# Averaging out the magnetic dipole term in the XMCD spin sum rule

For weak spin-orbit coupling, the magnetic dipole term $T$ cancels from the spin sum rule when readings with the magnetisation saturated along three perpendicular axes are averaged (Stöhr–König averaging). This page derives the sum rule for the $L_{2,3}$ edges, the cancellation, and the orbital values of $T$. It then applies them to a model Fe monolayer on W(110).

## Premises and conventions

1. Electrons are independent. The 2p shell is full, and the empty 3d states have a density operator $\rho$ with $\mathrm{Tr}\,\rho=n_h$, the number of d holes.
2. Absorption is electric-dipole 2p → 3d. The two edges are separated, $L_3$ with core $j=3/2$ and $L_2$ with $j=1/2$. Radial integrals and energy prefactors are equal on both edges and are divided out.
3. Spin-orbit coupling acts in the core and is dropped in the 3d shell. The applied field acts on the 3d spin, not on the 3d orbitals.
4. The magnetisation is collinear and saturated along a unit vector $\mathbf n$, with the same spin magnitude for every $\mathbf n$. The light travels along $\mathbf n$.

Angular momenta are in units of $\hbar$, and $s_a=\sigma_a/2$ with Pauli matrices $\sigma_a$. Indices $a,b$ run over $x,y,z$, and $\hat r_a=r_a/r$. Define

$$Q_{ab}=\delta_{ab}-3\hat r_a\hat r_b,\qquad S_a=\mathrm{Tr}(\rho\,s_a),\qquad T_a=\sum_b \mathrm{Tr}(\rho\,Q_{ab}s_b).$$

$S_a$ and $T_a$ belong to the **empty** states. A full d shell has zero spin and zero $T$, so the occupied d states carry $-S_a$ and $-T_a$. With $g=2$ and the negative electron charge, the d spin moment along $\mathbf n$ is $m_s=2\mu_B S$, where $S=\mathbf n\cdot\mathbf S$.

## Step 1: isolate the core spin-orbit operator

Let $R_c$ be the block of $\hat r_c$ that takes p orbitals to d orbitals. For light along $z$, the two circular polarisations use

$$C_\pm=\mp\frac{R_x\pm iR_y}{\sqrt2},$$

so that $C_+$ raises the orbital quantum number $m$ by one. The integrated intensity of an edge is a sum over its core states:

$$I_j^{\pm}=\mathrm{Tr}\big(\rho\,C_\pm P_j C_\pm^\dagger\big),$$

where $P_j$ projects the p shell on the level $j$. With $\mathbf l$ the core orbital momentum, $\mathbf l\cdot\boldsymbol\sigma=j(j+1)-l(l+1)-3/4$ equals $1$ for $j=3/2$ and $-2$ for $j=1/2$. Hence

$$P_{3/2}=\frac{2+\mathbf l\cdot\boldsymbol\sigma}{3},\qquad P_{1/2}=\frac{1-\mathbf l\cdot\boldsymbol\sigma}{3},\qquad P_{3/2}-2P_{1/2}=\mathbf l\cdot\boldsymbol\sigma .$$

Write $\Delta_j=I_j^+-I_j^-$. Since $C_\pm$ does not act on spin,

$$\Delta_{3/2}-2\Delta_{1/2}=\sum_b\mathrm{Tr}(\rho\,M_{zb}\sigma_b),\qquad M_{zb}=C_+l_bC_+^\dagger-C_-l_bC_-^\dagger .$$

Inserting $C_\pm$ gives $M_{zb}=i(R_yl_bR_x^\dagger-R_xl_bR_y^\dagger)$. For light along any axis $a$ this becomes

$$M_{ab}=-i\sum_{cd}\varepsilon_{acd}\,R_c\,l_b\,R_d^\dagger .$$

## Step 2: reduce $M_{ab}$ to spin and dipole parts

$M_{ab}$ is a rank-two Cartesian tensor of operators inside the $l=2$ shell. By the Wigner–Eckart theorem its scalar part is proportional to $\delta_{ab}$, its antisymmetric part to $\sum_c\varepsilon_{abc}L_c$, and its symmetric traceless part to $Q_{ab}$, where $\mathbf L$ is the d-shell orbital momentum and $Q_{ab}$ is projected on the d shell. The coefficients are real because $M_{ab}$ is Hermitian.

In a basis of real orbitals $R_c$ is real and $l_b$ is imaginary, so $M_{ab}$ is real. $L_c$ is imaginary in that basis, so its coefficient must vanish. What remains is

$$M_{ab}=\alpha\,\delta_{ab}+\beta\,Q_{ab}.$$

The element $M_{zz}$ fixes both constants. The angular integrals are

$$|\langle 2,m|C_\pm|1,m\mp1\rangle|^2=\frac{(2\pm m)(1\pm m)}{30}.$$

The core state reached by $C_\pm^\dagger$ has $l_z=m\mp1$, so for a d state $m$

$$M_{zz}=\frac{(m-1)(m+2)(m+1)-(m+1)(2-m)(1-m)}{30}=\frac{2(m^2-1)}{15}.$$

For $Q_{zz}$, use $\cos\theta\,Y_{2m}=a_mY_{3m}+b_mY_{1m}$ with $a_m^2=(9-m^2)/35$ and $b_m^2=(4-m^2)/15$. Then

$$\langle\cos^2\theta\rangle=a_m^2+b_m^2=\frac{11-2m^2}{21},\qquad Q_{zz}=1-3\langle\cos^2\theta\rangle=\frac{2(m^2-2)}{7}.$$

Eliminating $m^2=2+\tfrac72Q_{zz}$ gives $M_{zz}=(2+7Q_{zz})/15$, and therefore

$$M_{ab}=\frac{2\delta_{ab}+7Q_{ab}}{15}.$$

## Step 3: normalise to obtain the sum rule

With $\sigma_b=2s_b$, light along $a$ gives

$$\Delta_{3/2}-2\Delta_{1/2}=\frac{2}{15}\,(2S_a+7T_a).$$

Now add the intensities of both edges over three orthogonal polarisations. The third polarisation, with field along $z$, contributes $(4-m^2)/15$ for a d state $m$. The total per hole is

$$\frac{(2+m)(1+m)+(2-m)(1-m)}{30}+\frac{4-m^2}{15}=\frac25,$$

which does not depend on $m$. The total is thus $I_{\rm tot}=\tfrac25n_h$, and

$$\boxed{\;\mathcal R_a\equiv\frac{\Delta_{3/2}-2\Delta_{1/2}}{I_{\rm tot}}=\frac{2S_a+7T_a}{3n_h}\;}$$

## Step 4: rotate the spins, keep the orbitals

Without 3d spin-orbit coupling, the electronic Hamiltonian apart from the aligning field is unchanged by a rotation of the spins alone. The state saturated along $\mathbf n$ is therefore a spin rotation of the state saturated along $z$. A collinear $\rho$ along $z$ contains the unit matrix and $\sigma_z$ in spin space, so after the rotation

$$\rho(\mathbf n)=\tfrac12\big(\rho_0+\rho_s\,\mathbf n\cdot\boldsymbol\sigma\big).$$

The orbital matrices $\rho_0$ and $\rho_s$ do not depend on $\mathbf n$. Using $\mathrm{Tr}(\sigma_a\sigma_b)=2\delta_{ab}$ in spin space,

$$S_a=\tfrac12 n_a\mathrm{Tr}\,\rho_s=n_aS,\qquad T_a=\tfrac12\sum_bn_b\mathrm{Tr}(\rho_sQ_{ab})=S\sum_b\mathcal Q_{ab}n_b,$$

where

$$\mathcal Q_{ab}=\frac{\mathrm{Tr}(\rho_sQ_{ab})}{\mathrm{Tr}\,\rho_s}.$$

The average $\mathcal Q_{ab}$ is weighted by the **spin** density of the holes, not by their number density. For $\mathbf n$ along an axis $a$,

$$T_a=\mathcal Q_{aa}S .$$

This holds for each axis in its own measurement, with the magnetisation turned to that axis.

## Step 5: average over three directions

From $\hat r_x^2+\hat r_y^2+\hat r_z^2=1$,

$$\sum_aQ_{aa}=3-3=0\quad\Rightarrow\quad\sum_a\mathcal Q_{aa}=0 .$$

So $T_x+T_y+T_z=0$ when the three terms come from the three saturated measurements, and

$$\boxed{\;\frac{\mathcal R_x+\mathcal R_y+\mathcal R_z}{3}=\frac{2S}{3n_h}\;}$$

The trace is the same in every orthogonal frame, so any three perpendicular directions serve. No crystal symmetry was used.

**One direction instead of three.** Suppose the site lies on two mirror planes, $x\to-x$ and $y\to-y$, and $\rho_s$ shares them. The first mirror reverses $Q_{xy}$ and $Q_{xz}$, and the second reverses $Q_{yz}$, so all off-diagonal $\mathcal Q_{ab}$ vanish. For $\mathbf n=(1,1,1)/\sqrt3$ in this frame,

$$\mathbf n\cdot\mathbf T=\frac S3\sum_a\mathcal Q_{aa}=0 .$$

A single saturated reading along this direction, at 54.7° from $z$ and midway between $x$ and $y$, then gives $2S$.

## Step 6: values for the d orbitals

$Q_{zz}$ is diagonal in $m$ and equal for $\pm m$. It is therefore $4/7$ for $xy$ and $x^2-y^2$ (built from $m=\pm2$), $-2/7$ for $yz$ and $zx$ ($m=\pm1$), and $-4/7$ for $3z^2-r^2$ ($m=0$).

Exchanging $x$ and $y$ changes $xy$, $x^2-y^2$ and $3z^2-r^2$ at most by a sign. For these three, $Q_{xx}=Q_{yy}=-Q_{zz}/2$. The orbitals $yz$ and $zx$ are $xy$ with the axes relabelled.

| Orbital | $Q_{xx}$ | $Q_{yy}$ | $Q_{zz}$ |
|---|---|---|---|
| $xy$ | $-2/7$ | $-2/7$ | $4/7$ |
| $yz$ | $4/7$ | $-2/7$ | $-2/7$ |
| $zx$ | $-2/7$ | $4/7$ | $-2/7$ |
| $x^2-y^2$ | $-2/7$ | $-2/7$ | $4/7$ |
| $3z^2-r^2$ | $2/7$ | $2/7$ | $-4/7$ |

**Single $x^2-y^2$ hole.** Along $z$, $2S+7T_z=2S+4S=6S$, three times $2S$. Along $x$ or $y$, $2S+7T_a=2S-2S=0$. The average of the three is $2S$.

**Mixed orbitals.** The two mirrors allow $\rho_s$ to mix $x^2-y^2$ with $3z^2-r^2$, since both are even under both mirrors. The other three orbitals differ in mirror parity from these two and from each other, so they stay unmixed. Let $q$ be the element of $Q_{xx}$ between $x^2-y^2$ and $3z^2-r^2$. The normalised orbitals obey

$$|3x^2-r^2\rangle=-\tfrac12|3z^2-r^2\rangle+\tfrac{\sqrt3}{2}|x^2-y^2\rangle .$$

By relabelling axes, the left side has $Q_{xx}=-4/7$. Hence

$$-\frac47=\frac14\cdot\frac27-\frac34\cdot\frac27-\frac{\sqrt3}{2}\,q\quad\Rightarrow\quad q=\frac{2\sqrt3}{7}.$$

Exchanging $x$ and $y$ reverses the sign of $x^2-y^2$, so the element of $Q_{yy}$ is $-q$. That of $Q_{zz}$ is zero by the trace.

## Illustration: model Fe monolayer on W(110)

Take $x\parallel[001]$, $y\parallel[1\bar10]$ and $z\parallel[110]$, the surface normal. The model places each Fe atom on the two mirror planes of the previous steps. Its parameters are assumed:

- spin moment $m_s$ = 2.5 $\mu_B$ per atom and $n_h$ = 3.4 holes per atom;
- shares of the hole spin density $w_{xy}$ = 0.15, $w_{yz}$ = 0.20, $w_{zx}$ = 0.15, $w_{x^2-y^2}$ = 0.20 and $w_{3z^2-r^2}$ = 0.30, which add to one;
- mixing element $\kappa$ = 0.05 between $x^2-y^2$ and $3z^2-r^2$ in $\rho_s/\mathrm{Tr}\,\rho_s$.

The table and $q$ give

$$\mathcal Q_{xx}=\frac{-2w_{xy}+4w_{yz}-2w_{zx}-2w_{x^2-y^2}+2w_{3z^2-r^2}+4\sqrt3\,\kappa}{7},$$

$$\mathcal Q_{yy}=\frac{-2w_{xy}-2w_{yz}+4w_{zx}-2w_{x^2-y^2}+2w_{3z^2-r^2}-4\sqrt3\,\kappa}{7},$$

$$\mathcal Q_{zz}=\frac{4w_{xy}-2w_{yz}-2w_{zx}+4w_{x^2-y^2}-4w_{3z^2-r^2}}{7}.$$

The apparent moment read along axis $a$ is

$$m_a=3n_h\mu_B\mathcal R_a=\mu_B(2S+7T_a)=m_s\Big(1+\tfrac72\mathcal Q_{aa}\Big).$$

| Magnetisation and light along | $\mathcal Q_{aa}$ | $\mathcal R_a$ | $m_a$ ($\mu_B$) |
|---|---|---|---|
| $x$, $[001]$ | 0.107 | 0.337 | 3.43 |
| $y$, $[1\bar10]$ | −0.0352 | 0.215 | 2.19 |
| $z$, $[110]$ | −0.0714 | 0.184 | 1.88 |

The reading along $[001]$ lies above $m_s$ and the other two lie below it. Their mean is

$$\frac{m_x+m_y+m_z}{3}=m_s,$$

that is, 2.50 $\mu_B$, the spin moment put into the model.

At 54.7° from $z$, the apparent moment equals $m_s$ when the tilt is midway between $x$ and $y$, but lies above it for a tilt towards $x$ and below it for a tilt towards $y$. The curves show the reading as magnetisation and light are turned together away from the surface normal, with $m_s$ = 2.5 $\mu_B$, $\kappa$ = 0.05 and the orbital shares of the model held fixed.

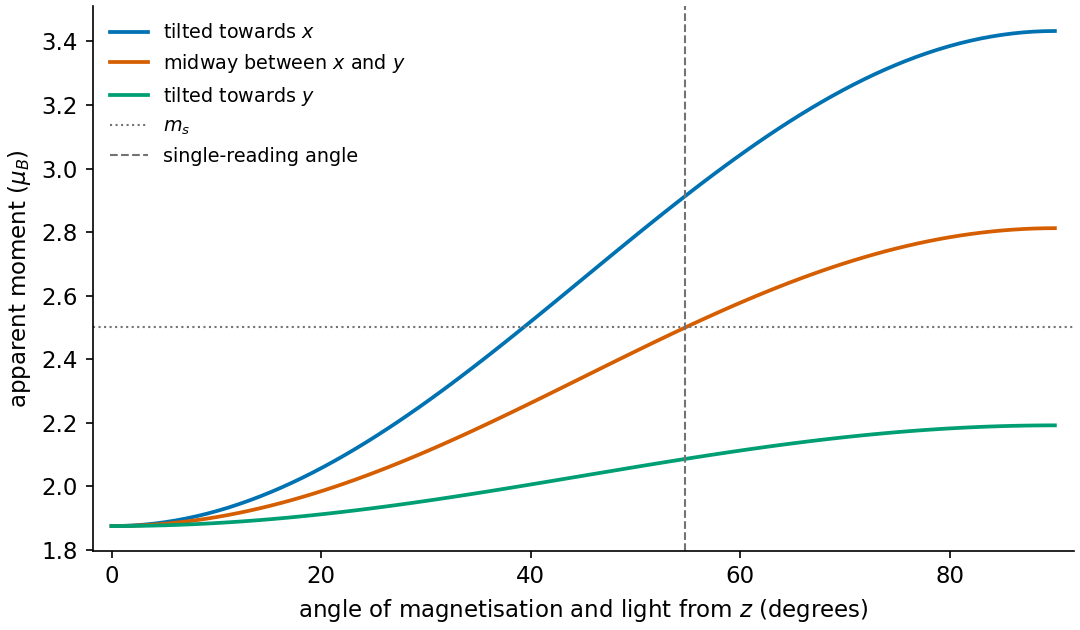

If $[1\bar10]$ were skipped and $[001]$ counted twice, the result would be

$$\frac{m_z+2m_x}{3}=m_s+\frac76\,m_s\,(\mathcal Q_{xx}-\mathcal Q_{yy}),$$

or 2.91 $\mu_B$, which exceeds the model's spin moment by 16.5 %.